# Logarithmic curvature growth after equilibrium misfit relaxation

## Statement

A misfitting film of thickness $h$ grows on a thick, unclamped substrate. Beyond the critical thickness $h_c$ its misfit dislocations stay in equilibrium with the film stress, so that the residual elastic strain is

$$\varepsilon(h)=A\,\frac{\ln(h/b)+1}{h},\qquad h\ge h_c ,$$

where $b$ is the dislocation core length and $A$ is a constant length. The curvature caused by the film then obeys

$$\boxed{\;\frac{\kappa(h)}{\kappa(h_c)}=\frac{\ln(h/b)+1}{\ln(h_c/b)+1}=1+\frac{\ln(h/h_c)}{L_c},\qquad L_c=\ln\frac{h_c}{b}+1\;}$$

For $b<h\le h_c$ the film is coherent and $\kappa(h)/\kappa(h_c)=h/h_c$. The curvature is continuous at $h_c$, while its slope drops there by the factor $1/L_c$.

## Model and conventions

The setting is a model GaAsSb film of fixed composition on GaAs(001), grown at a constant temperature high enough for the dislocations to reach equilibrium at each thickness. This mobility is a premise, and all material parameters refer to the growth temperature.

**Strain.** The stress-free film lattice is taken to be larger than the substrate lattice by the relative amount $f>0$. The film's elastic strain $\varepsilon$ is counted positive in compression. It is equal along the two in-plane axes and uniform through the film. Strains are small, and terms of second order in them are dropped from the kinematics.

**Stress.** The biaxial moduli of film and substrate are $M_f$ and $M_s$. The compressive film stress is $\sigma=M_f\varepsilon$, and the film force per unit width is

$$F=\sigma h=M_f\varepsilon h .$$

The elastic energy density is $M_f\varepsilon^2$, because two equal in-plane stresses each contribute $\sigma\varepsilon/2$.

**Curvature.** The substrate has thickness $H\gg h$ and is flat before growth. Its curvature $\kappa$ is spherical and counted positive when the film side is convex. For a film in tension, $f$, $\varepsilon$ and $\kappa$ all change sign and the curvature ratio is the same.

**Dislocations.** Two orthogonal arrays of misfit dislocations lie at the interface. Each line has an in-plane edge component $b_\parallel$ of its Burgers vector, perpendicular to the line. With spacing $p$ in each array, the relieved misfit is $\delta=b_\parallel/p\ge 0$.

**Line energy.** The elastic energy of a line between the radii $b$ and $h$ is $\int_b^h K\,dr/r$, where $K$ is an energy per length. The core energy per length is set equal to $K$. Hence

$$W(h)=K\left[\ln\frac{h}{b}+1\right].$$

This choice fixes the meaning of $b$. If the core energy is $cK$ for an inner radius $b'$, the same $W$ results with $b=b'e^{1-c}$. The energy $W$ is taken to be independent of the spacing $p$.

## First derivation: minimum of the total energy

This route treats film, substrate and dislocations as one system and finds the curvature as a coordinate of its energy minimum.

**The energy.** Let $z$ run from the substrate midplane towards the film. The substrate's extensional strain is $e_0+\kappa z$, where $e_0$ is the midplane strain. Its energy per area is

$$\int_{-H/2}^{H/2}M_s(e_0+\kappa z)^2\,dz=M_s\left(He_0^2+\frac{H^3\kappa^2}{12}\right).$$

Since $h\ll H$, the whole film is assigned the extension of the interface, $e_0+\kappa H/2$. Both this extension and the dislocations reduce the film's compression:

$$\varepsilon=f-\delta-e_0-\frac{\kappa H}{2}.$$

The two arrays have the total line length $2/p=2\delta/b_\parallel$ per area. The total energy per area is therefore

$$U(e_0,\kappa,\delta)=M_s\left(He_0^2+\frac{H^3\kappa^2}{12}\right)+M_fh\left(f-\delta-e_0-\frac{\kappa H}{2}\right)^2+\frac{2\delta W(h)}{b_\parallel}.$$

The quadratic part is a sum of three squares with positive coefficients. The three squared linear forms are independent, so $U$ is strictly convex and has one minimum in the allowed region $\delta\ge0$.

**The stationary conditions.** At fixed $h$, setting the derivatives to zero gives

$$\frac{\partial U}{\partial\delta}=-2M_fh\varepsilon+\frac{2W}{b_\parallel}=0
\quad\Rightarrow\quad F=\frac{W(h)}{b_\parallel},$$

$$\frac{\partial U}{\partial e_0}=2M_sHe_0-2M_fh\varepsilon=0
\quad\Rightarrow\quad e_0=\frac{F}{M_sH},$$

$$\frac{\partial U}{\partial\kappa}=\frac{M_sH^3\kappa}{6}-M_fh\varepsilon H=0
\quad\Rightarrow\quad \kappa=\frac{6F}{M_sH^2}.$$

The last line is Stoney's relation. Combined with the first it gives the curvature of the relaxing film:

$$\kappa(h)=\frac{6W(h)}{M_sH^2b_\parallel}=\frac{6K}{M_sH^2b_\parallel}\left[\ln\frac{h}{b}+1\right].$$

The first condition also gives the strain law, with its constant:

$$\varepsilon(h)=\frac{W(h)}{M_fb_\parallel h}=A\,\frac{\ln(h/b)+1}{h},\qquad A=\frac{K}{M_fb_\parallel}.$$

**The onset.** The interface extension is $e_0+\kappa H/2=4F/(M_sH)$. Inserting it into the definition of $\varepsilon$ yields

$$\delta=f-\frac{W(h)}{b_\parallel}\left(\frac{1}{M_fh}+\frac{4}{M_sH}\right).$$

The second term in the bracket is smaller than the first by the factor $\eta=4M_fh/(M_sH)$. In the thin-film limit $\eta\to0$ it drops out, and $\delta=f-A[\ln(h/b)+1]/h$.

The function $[\ln(h/b)+1]/h$ has the derivative $-\ln(h/b)/h^2$, which is negative for $h>b$. It falls from $1/b$ at $h=b$ towards zero. For $f<A/b$ there is thus one thickness $h_c>b$ with

$$f=A\,\frac{\ln(h_c/b)+1}{h_c}.$$

For $b<h<h_c$ the stationary $\delta$ would be negative. By convexity the minimum then lies on the boundary $\delta=0$, and the film is coherent with $\varepsilon=f$ in the thin-film limit. Stoney's relation gives $\kappa=6M_ffh/(M_sH^2)$, which is linear in $h$. For $h>h_c$ the stationary $\delta$ is positive and the logarithmic expression for $\kappa(h)$ holds. Dividing it by its value at $h_c$ cancels $K$, $b_\parallel$, $M_s$ and $H$ and leaves the boxed result.

## Second derivation: forces on a dislocation and on the wafer

This route writes no total energy. It balances the forces on a moving dislocation segment, then the forces and moments on a cut through the wafer.

**Driving force on the segment.** A misfit line along $x$ ends in a threading segment that crosses the film to its surface. When the segment advances by $dx$, it sweeps a strip of its glide plane. Let this plane be inclined to the interface by the angle $\theta$. The strip has the area $h\,dx/\sin\theta$ and the unit normal $(0,\sin\theta,\cos\theta)$, so its vector area is

$$d\mathbf S=h\,dx\,(0,\,1,\,\cot\theta).$$

The film stress has the magnitude matrix $\operatorname{diag}(\sigma,\sigma,0)$, because the free surface carries no normal stress. Let the Burgers vector be $(b_x,b_\parallel,b_z)$, with its sense chosen so that slip relieves the compression. By the Peach–Koehler relation, the work done by the film stress is the product of Burgers vector, stress and vector area:

$$(b_x,b_\parallel,b_z)\begin{pmatrix}\sigma&0&0\\0&\sigma&0\\0&0&0\end{pmatrix}\begin{pmatrix}0\\1\\\cot\theta\end{pmatrix}h\,dx=\sigma hb_\parallel\,dx=Fb_\parallel\,dx .$$

The driving force on the segment is $Fb_\parallel$. The screw component $b_x$, the vertical component $b_z$ and the angle $\theta$ have dropped out.

**Resisting force.** The advance leaves behind a new length $dx$ of misfit line, which costs the work $W(h)\,dx$. The segment is therefore pulled back by the line tension $W(h)$.

**Equilibrium during growth.** If $Fb_\parallel>W$, segments advance. The added lines lower $F$ and leave $W$ unchanged at fixed $h$, so the motion ends at equality. If $Fb_\parallel<W$ and misfit lines are present, segments retreat, and $F$ rises until equality or until no misfit line is left. With mobile segments, a film that contains misfit lines when the motion has ended thus satisfies

$$F(h)\,b_\parallel=W(h).$$

A coherent film in the thin-film limit has $F=M_ffh$. It contains no line that could retreat, and it stays coherent while $M_ffhb_\parallel\le W(h)$. Equality defines $h_c$. Beyond it, $M_ffhb_\parallel-W(h)$ has the slope $M_ffb_\parallel-K/h$. At $h_c$ this slope equals $K(L_c-1)/h_c$, which is positive for $h_c>b$, and it increases with $h$. The coherent film therefore remains overstressed for every $h>h_c$, and the force balance applies there.

**Balance of the wafer.** Cut the wafer perpendicular to its surface. The film pushes with the force $F$ per width at $z=H/2$, and the substrate carries the tensile stress $M_s(e_0+\kappa z)$. No external force or moment acts, so that

$$\int_{-H/2}^{H/2}M_s(e_0+\kappa z)\,dz=M_sHe_0=F,$$

$$\int_{-H/2}^{H/2}M_s(e_0+\kappa z)\,z\,dz=\frac{M_sH^3\kappa}{12}=\frac{FH}{2}.$$

The second equation gives $\kappa=6F/(M_sH^2)$. The curvature is proportional to the film force, and the film force beyond $h_c$ is proportional to the line tension. Hence

$$\frac{\kappa(h)}{\kappa(h_c)}=\frac{F(h)}{F(h_c)}=\frac{W(h)}{W(h_c)}=\frac{\ln(h/b)+1}{\ln(h_c/b)+1}.$$

## What each route assumes

Both routes assume linear elasticity, a uniform equibiaxial film strain, $h\ll H$, constant temperature and composition, and the line energy $W(h)$ independent of spacing. Both also require $f<A/b$, so that an onset with $h_c>b$ exists.

| Step | Energy route | Force route |
|---|---|---|
| Relaxation | The state of lowest $U$ is reached; the path to it is unspecified | Threading segments are present, glide without friction and can move both ways |
| Dislocation count | Two equal arrays; $\delta$ varies continuously | Balance of each segment; no count is needed for $F(h)$ |
| Wafer bending | Minimum over $e_0$ and $\kappa$ | Zero net force and moment on a cut |
| Onset | Convexity of $U$ with $\delta\ge0$ | Sign of the net force on a segment |

The energy route needs no glide geometry. The force route needs a segment that can glide, but no comparison of the total energies of different dislocation densities.

## Reading the curvature trace

**Slope and stress.** Beyond $h_c$ the film force grows at the rate

$$\frac{dF}{dh}=\sigma+h\frac{d\sigma}{dh}=\frac{K}{b_\parallel h}=\frac{\sigma(h)}{\ln(h/b)+1}.$$

The slope of the trace gives $dF/dh=(M_sH^2/6)\,d\kappa/dh$. For $h>h_c$ this is smaller than the film stress $\sigma$, because the stress already in the film falls while new material is added. The stress itself follows from the total curvature, $\sigma=M_sH^2\kappa/(6h)$.

**No plateau.** The strain falls with thickness, yet the curvature keeps rising. It reaches twice its onset value when $\ln(h/h_c)=L_c$, at

$$h_{2}=\frac{e\,h_c^2}{b},$$

provided that this thickness still satisfies $h_2\ll H$. For $h>h_c$ the curvature stays below the coherent line, since $\ln x<x-1$ for $x=h/h_c>1$ and $L_c>1$.

Compared with the straight line of a film that stays coherent, the curvature with equilibrium relaxation bends away at $h_c$ but keeps rising, here plotted for fixed $L_c=$ 5.05, the value of the worked example below. At $h=4h_c$ it has reached only 1.27 times its onset value, while the coherent line has reached 4 times that value.

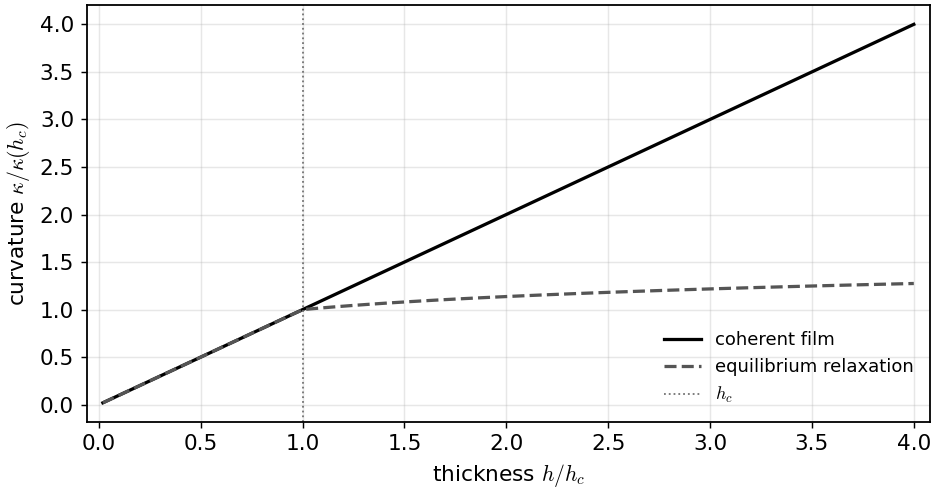

**Core length from two readings.** Let $\kappa_1$ and $\kappa_2$ be read at $h_1$ and $h_2'$, both beyond $h_c$. A plot of $\kappa$ against $\ln h$ is straight, with the slope

$$S=\frac{\kappa_2-\kappa_1}{\ln(h_2'/h_1)},\qquad\text{and}\qquad b=h_1\exp\left(1-\frac{\kappa_1}{S}\right).$$

A common scale error in both curvatures cancels in $\kappa_1/S$, so neither $M_s$ nor $H$ is needed. A common offset $\Delta$ does not cancel: it multiplies the inferred $b$ by $e^{-\Delta/S}$. A small relative error $\rho$ in $\kappa_2$ alone shifts $\ln b$, to first order, by

$$\Delta\ln b=\frac{\kappa_1\kappa_2\ln(h_2'/h_1)}{(\kappa_2-\kappa_1)^2}\,\rho .$$

## Worked example

The model film has the assumed values $f=$ 0.005, $b=$ 0.4 nm, $b_\parallel=$ 0.2 nm and $K=$ 3.4 eV/nm. Film and substrate share the assumed modulus $M_f=M_s=$ 120 GPa, and the assumed substrate thickness is 0.5 mm. The results belong to this model.

The strain constant is $A=$ 0.0227 nm. The onset condition gives $h_c=$ 22.9 nm and $L_c=$ 5.05. The curvature at onset is 0.00275 m$^{-1}$, and the slope then drops to the fraction $1/L_c=$ 0.198 of its coherent value.

| $h/h_c$ | $h$ (nm) | $\kappa/\kappa(h_c)$, relaxed | $\kappa/\kappa(h_c)$, coherent | $\varepsilon/f$ |
|---|---|---|---|---|
| 1 | 22.9 | 1 | 1 | 1 |
| 2 | 45.8 | 1.14 | 2 | 0.569 |
| 4 | 91.7 | 1.27 | 4 | 0.319 |
| 8 | 183 | 1.41 | 8 | 0.176 |

Each doubling of the thickness adds the same step, 0.137, to the relaxed curvature ratio. The curvature doubles at $h_2=$ 3570 nm, where $\eta=$ 0.0285.

At $h=8h_c$ the dislocation spacing is $p=b_\parallel/\delta=$ 48.6 nm, which is smaller than the film thickness. The independence of $W$ from $p$ therefore enters there as a premise in its own right and does not follow from wide spacing.

For the inverse problem, take the made-up readings $\kappa_1=$ 0.00318 m$^{-1}$ at 50 nm and $\kappa_2=$ 0.00393 m$^{-1}$ at 200 nm. They give $S=$ 5.41 × 10⁻⁴ m$^{-1}$ and $b=$ 0.381 nm. A relative error of 1/100 in $\kappa_2$ shifts $\ln b$ by 0.308 to first order.